# Full-bridge output of a silicon pressure sensor for a 1 MPa hydraulic line

## Problem

I consider a circular diaphragm in (100) silicon, clamped at its rim by a rigid frame. Four p-type resistors on one face form a full bridge. The hydraulic pressure acts on the face that carries the resistors, and the sealed cavity behind the diaphragm is evacuated.

**Data of the exercise**

| Quantity | Symbol | Value |
|---|---|---|
| full-scale pressure | $p$ | 1 MPa |
| diaphragm radius | $a$ | 500 µm |
| diaphragm thickness | $h$ | 80 µm |
| resistor length | $L$ | 50 µm |
| bridge supply | $V_s$ | 5 V |

**Assumed parameters of the model**

| Quantity | Symbol | Value |
|---|---|---|
| shear piezoresistive coefficient | $\pi_{44}$ | 1.2 GPa⁻¹ |
| Poisson ratio | $\nu$ | 0.25 |
| Young's modulus | $E$ | 160 GPa |
| shear correction factor | $\kappa$ | 5/6 |

I treat the plate as elastically isotropic and set $\pi_{11}+\pi_{12}=0$. All numerical results below belong to this model.

**Layout.** The axes $x$ and $y$ start at the centre of the diaphragm and point along the two in-plane ⟨110⟩ directions. All four resistors are straight lines parallel to $x$, with the same unstressed resistance $R$.

- Resistors A and A′ lie on the $x$ axis. Each starts at the rim and runs inward by $L$, so they are radial.
- Resistors B and B′ are centred on the $y$ axis, on opposite sides, with both ends touching the rim. They are tangential at their midpoints.

**Questions**

1. What is the bridge output at full pressure if the resistors are so short that each sees the stress at the rim?
2. How far does the centre move, and does the shear compliance of this thick plate alter the answer to question 1?
3. What is the output for the stated resistor length, and how straight is the characteristic?
4. Which pressure belongs to a reading of 40 mV?
5. What pressure does the sensor indicate at full scale if the diaphragm is 2 µm thicker than the value used in its calibration formula?

## Solution

### Conventions

I measure $z$ from the midplane in the direction in which the pressure pushes. The resistor face is then $z=-h/2$. Tensile stress is positive. The deflection $w$ is positive along $z$. The plate obeys linear elasticity with plane stress, and I use plane stress in the piezoresistive law as well.

Because the plate is thick, I don't equate the rotation of its normals with the slope of the midplane. A normal stays straight and rotates by $\varphi(r)$, which gives the radial displacement $-z\varphi$ and the strains

$$
\varepsilon_r=-z\varphi',\qquad \varepsilon_t=-z\,\frac{\varphi}{r}.
$$

The clamp imposes $\varphi(a)=0$ and $w(a)=0$.

### Stress in the diaphragm

Hooke's law in plane stress reads

$$
\sigma_r=\frac{E}{1-\nu^2}(\varepsilon_r+\nu\varepsilon_t),\qquad
\sigma_t=\frac{E}{1-\nu^2}(\varepsilon_t+\nu\varepsilon_r).
$$

I define the moments per unit length as $M_{r,t}=\int_{-h/2}^{h/2}z\,\sigma_{r,t}\,dz$. Integration gives

$$
M_r=-D\left(\varphi'+\nu\frac{\varphi}{r}\right),\qquad
M_t=-D\left(\frac{\varphi}{r}+\nu\varphi'\right),\qquad
D=\frac{Eh^3}{12(1-\nu^2)}.
$$

Let $Q=\int\tau_{rz}\,dz$ be the transverse force per unit length. A disk of radius $r$ cut from the plate is in vertical balance when $\pi r^2p+2\pi rQ=0$, so

$$
Q=-\frac{pr}{2}.
$$

The radial equilibrium equation is

$$
\frac{\partial\sigma_r}{\partial r}+\frac{\sigma_r-\sigma_t}{r}+\frac{\partial\tau_{rz}}{\partial z}=0.
$$

I multiply it by $z$ and integrate over the thickness. The two faces carry no shear traction, so the boundary term from the integration by parts vanishes:

$$
M_r'+\frac{M_r-M_t}{r}=Q.
$$

Inserting the moments and $Q$ gives an equation for the rotation alone,

$$
\varphi''+\frac{\varphi'}{r}-\frac{\varphi}{r^2}
=\frac{d}{dr}\left[\frac1r\frac{d(r\varphi)}{dr}\right]=\frac{pr}{2D}.
$$

Two integrations yield

$$
\varphi=\frac{pr^3}{16D}+\frac{C_1r}{2}+\frac{C_2}{r}.
$$

Regularity at the centre requires $C_2=0$. The clamp requires $C_1=-pa^2/(8D)$. Hence

$$
\varphi=-\frac{pr(a^2-r^2)}{16D}.
$$

On the resistor face, $z=-h/2$, and the prefactor of the stresses becomes $Eh/[2(1-\nu^2)]=6D/h^2$. The radial stress is

$$
\sigma_r=\frac{6D}{h^2}\left(\varphi'+\nu\frac{\varphi}{r}\right)
=\frac{3p}{8h^2}\left[(3+\nu)r^2-(1+\nu)a^2\right].
$$

At the rim $\varphi=0$, so the tangential stress is $\nu$ times the radial one:

$$
\sigma_r(a)=\frac34\,p\left(\frac ah\right)^2,\qquad \sigma_t(a)=\nu\,\sigma_r(a).
$$

Both are tensile on the pressurised face. With the data,

$\sigma_r(a)$ = (3/4) × 1 MPa × (500 µm / 80 µm)² = 29.3 MPa,

$\sigma_t(a)$ = 0.25 × 29.3 MPa = 7.32 MPa.

Young's modulus has cancelled.

### Resistance change along ⟨110⟩

I let stress change the resistivity and keep the resistor dimensions fixed. In the cubic axes 1 and 2 of the wafer plane, the relative resistivity changes are

$$
\Delta_{11}=\pi_{11}\sigma_{11}+\pi_{12}\sigma_{22},\qquad
\Delta_{22}=\pi_{11}\sigma_{22}+\pi_{12}\sigma_{11},\qquad
\Delta_{12}=\pi_{44}\sigma_{12}.
$$

For current along $x$, which bisects axes 1 and 2, the relevant component is $\tfrac12(\Delta_{11}+\Delta_{22})+\Delta_{12}$. Rotation of the stress tensor gives $\sigma_{11}+\sigma_{22}=\sigma_{xx}+\sigma_{yy}$ and $\sigma_{12}=\tfrac12(\sigma_{xx}-\sigma_{yy})$. Therefore

$$
\frac{\Delta\rho}{\rho}
=\frac{\pi_{11}+\pi_{12}}{2}(\sigma_{xx}+\sigma_{yy})
+\frac{\pi_{44}}{2}(\sigma_{xx}-\sigma_{yy}).
$$

The shear stress $\sigma_{xy}$ has dropped out. With $\pi_{11}+\pi_{12}=0$, the longitudinal and transverse coefficients are $\pi_l=\pi_{44}/2$ and $\pi_t=-\pi_{44}/2$. The resistor responds to the difference of the two normal stresses.

### Question 1: short resistors at the rim

For A and A′, the current is radial: $\sigma_{xx}=\sigma_r(a)$ and $\sigma_{yy}=\nu\sigma_r(a)$. Their relative resistance change is

$$
K=\frac{\pi_{44}}{2}(1-\nu)\sigma_r(a)
=\frac38\,\pi_{44}(1-\nu)\,p\left(\frac ah\right)^2.
$$

For B and B′, the two stresses exchange roles, so the change is $-K$.

I wire B above A in one branch and A′ above B′ in the other. The output is the voltage of the first midpoint minus that of the second, with no current drawn. For relative changes $\delta_A$ and $\delta_B$, the two dividers give

$$
\frac{V_{out}}{V_s}
=\frac{1+\delta_A}{2+\delta_A+\delta_B}-\frac{1+\delta_B}{2+\delta_A+\delta_B}
=\frac{\delta_A-\delta_B}{2+\delta_A+\delta_B}.
$$

With $\delta_A=K$ and $\delta_B=-K$, the denominator equals 2 and

$$
\boxed{\frac{V_{out}}{V_s}=\frac38\,\pi_{44}(1-\nu)\,p\left(\frac ah\right)^2}
$$

Now I insert the numbers:

$K$ = (3/8) × 1.2 GPa⁻¹ × (1 − 0.25) × 1 MPa × (500 µm / 80 µm)² = 0.01318.

The pressure and the piezoresistive coefficient have reciprocal units, so $K$ is a pure number. The output is

$V_{out}$ = 5 V × 0.01318 = 65.9 mV,

which corresponds to 13.2 mV per volt of supply at full pressure.

### Question 2: motion of the centre and shear compliance

The transverse shear strain is $w'-\varphi$. With $G=E/[2(1+\nu)]$, the shear law is $Q=\kappa Gh(w'-\varphi)$, and hence

$$
w'=\varphi-\frac{pr}{2\kappa Gh}.
$$

Integrating from the centre to the clamp gives

$$
w(0)=w_b+w_s,\qquad
w_b=\frac{pa^4}{64D},\qquad
w_s=\frac{pa^2}{4\kappa Gh}.
$$

The bending stiffness is $D$ = 0.00728 N m. The two contributions are

- bending: $w_b$ = 134 nm,
- shear: $w_s$ = 14.6 nm.

The centre moves by 149 nm. Shear adds 10.9 % to the bending deflection.

The bridge output does not change. The equation for $\varphi$ contains $D$ and $p$ but neither $\kappa$ nor $G$, because vertical balance alone fixes $Q$. The strains and stresses follow from $\varphi$, so the boxed formula also holds in this shear-deformable plate model.

I also check the use of linear bending by estimating the stretch of the midplane. The frame holds the rim in place, and symmetry holds the centre. The mean radial midplane strain is therefore the mean of $w'^2/2$ along a radius. With $s=r/a$ and the linear deflection,

$$
\bar\varepsilon=\frac{1}{2a^2}\int_0^1\left[4w_bs(1-s^2)+2w_ss\right]^2ds
=\frac{1}{a^2}\left(\frac{64}{105}w_b^2+\frac{16}{15}w_bw_s+\frac23w_s^2\right).
$$

The bending strain at the rim is $(h/2)\varphi'(a)=4hw_b/a^2$. The ratio of mean stretch to rim bending strain is 3.08 × 10⁻⁴. It is below one thousandth, and I keep the linear plate.

### Question 3: resistors of finite length

A resistor of length $L$ samples stresses away from the rim. I first write the stress difference at an arbitrary point. The rotation has the Cartesian components $\varphi x/r$ and $\varphi y/r$, so on the resistor face

$$
\sigma_{xx}-\sigma_{yy}
=\frac{6D(1-\nu)}{h^2}
\left[\frac{\partial}{\partial x}\frac{\varphi x}{r}-\frac{\partial}{\partial y}\frac{\varphi y}{r}\right]
=\frac34(1-\nu)\frac{p}{h^2}(x^2-y^2).
$$

The local relative resistivity change for current along $x$ is therefore

$$
\delta(x,y)=K\,\frac{x^2-y^2}{a^2}.
$$

Line elements of a resistor are in series, so its relative resistance change is the mean of $\delta$ along its length. I write $\lambda=L/a$, which is 50 µm / 500 µm = 0.100.

For A and A′, $y=0$ and $|x|$ runs from $a-L$ to $a$:

$$
\delta_A=K\left(1-\lambda+\frac{\lambda^2}{3}\right).
$$

For B and B′, the ends touch the rim when $y^2=a^2-L^2/4$. This places the lines 499.4 µm from the centre. With $x$ running from $-L/2$ to $L/2$,

$$
\delta_B=\frac{K}{a^2}\left(\frac{L^2}{12}-a^2+\frac{L^2}{4}\right)
=-K\left(1-\frac{\lambda^2}{3}\right).
$$

The values are $\delta_A$ = 0.01191 and $\delta_B$ = −0.01314. The radial pair loses more signal, since its correction starts at first order in $\lambda$ and that of the tangential pair at second order.

I insert both changes in the bridge equation:

$$
\frac{V_{out}}{V_s}=\frac{K(1-\lambda/2)}{1-\beta K},\qquad
\beta=\frac{\lambda}{2}-\frac{\lambda^2}{3}.
$$

For $\lambda\to0$ this returns the boxed result. At full pressure,

$V_{out}$ = 5 V × 0.01253 = 62.7 mV.

The finite length lowers the output by 4.94 %.

The radial pair loses signal faster than the tangential pair as all four resistors are lengthened. The plot shows the magnitudes of $\delta_A$ and $\delta_B$ and the bridge output, each divided by its short-resistor value, for $p$ = 1 MPa, $a$ = 500 µm and $h$ = 80 µm. The bridge output runs between the two pairs, and the vertical line marks the stated length of 50 µm.

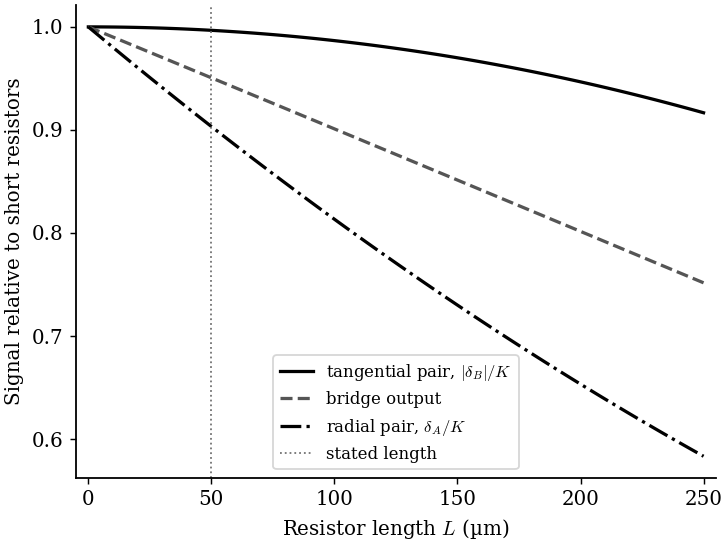

Since $K$ is proportional to pressure, I can tabulate the characteristic directly:

| Pressure (MPa) | Short resistors (mV) | Finite resistors (mV) |
|---|---|---|
| 0.25 | 16.48 | 15.66 |
| 0.50 | 32.96 | 31.32 |
| 0.75 | 49.44 | 46.99 |
| 1.00 | 65.92 | 62.66 |

The denominator $1-\beta K$ bends the characteristic slightly. I measure this at half pressure against the straight line through the zero and full-scale points. With $K$ taken at full scale, the deviation divided by the full-scale output is

$$
\frac{V_{out}(p/2)}{V_{out}(p)}-\frac12=-\frac{\beta K}{4(1-\beta K/2)}.
$$

Its value is −0.015 % of the full-scale output. The curvature comes from the unequal magnitudes of $\delta_A$ and $\delta_B$: their sum is not zero, so the branch resistance changes with pressure.

### Question 4: pressure from a reading

Let $v=V_{out}/V_s$ be the measured ratio and $K_P$ the value of $K$ at the unknown pressure $P$. Solving the finite-length equation for $K_P$ gives

$$
K_P=\frac{v}{1-\lambda/2+\beta v},\qquad
P=p\,\frac{K_P}{K}.
$$

The reading corresponds to $v$ = 40 mV / 5 V = 0.00800. This gives $K_P$ = 0.008418 and

$P$ = 1 MPa × 0.008418 / 0.01318 = 0.639 MPa.

Using the short-resistor formula instead would give 0.607 MPa, because it assigns too large an output to each unit of pressure.

### Question 5: an error in thickness

Suppose the true thickness is $h+d$, with $d$ = 2 µm, while the evaluation still uses $h$. I keep $a$, $L$ and the material parameters fixed. Pressure and thickness enter the output through $K$ alone, and $K\propto p/h^2$. The evaluation therefore recovers the true $K$ and assigns it to the pressure

$$
P_{ind}=p\left(\frac{h}{h+d}\right)^2.
$$

With the numbers,

$P_{ind}$ = 1 MPa × [80 µm / (80 µm + 2 µm)]² = 0.952 MPa.

The sensor reads low by 4.82 % for a thickness error of 2.50 %. Resistor length does not enter this relative error.

## Results

- Short resistors at the rim: 65.9 mV at 1 MPa.
- Centre deflection: 149 nm, including shear. Shear compliance leaves the bridge output unchanged.
- Resistors 50 µm long: 62.7 mV at full pressure.
- Reading of 40 mV: 0.639 MPa.
- Diaphragm 2 µm too thick: 0.952 MPa indicated at full scale.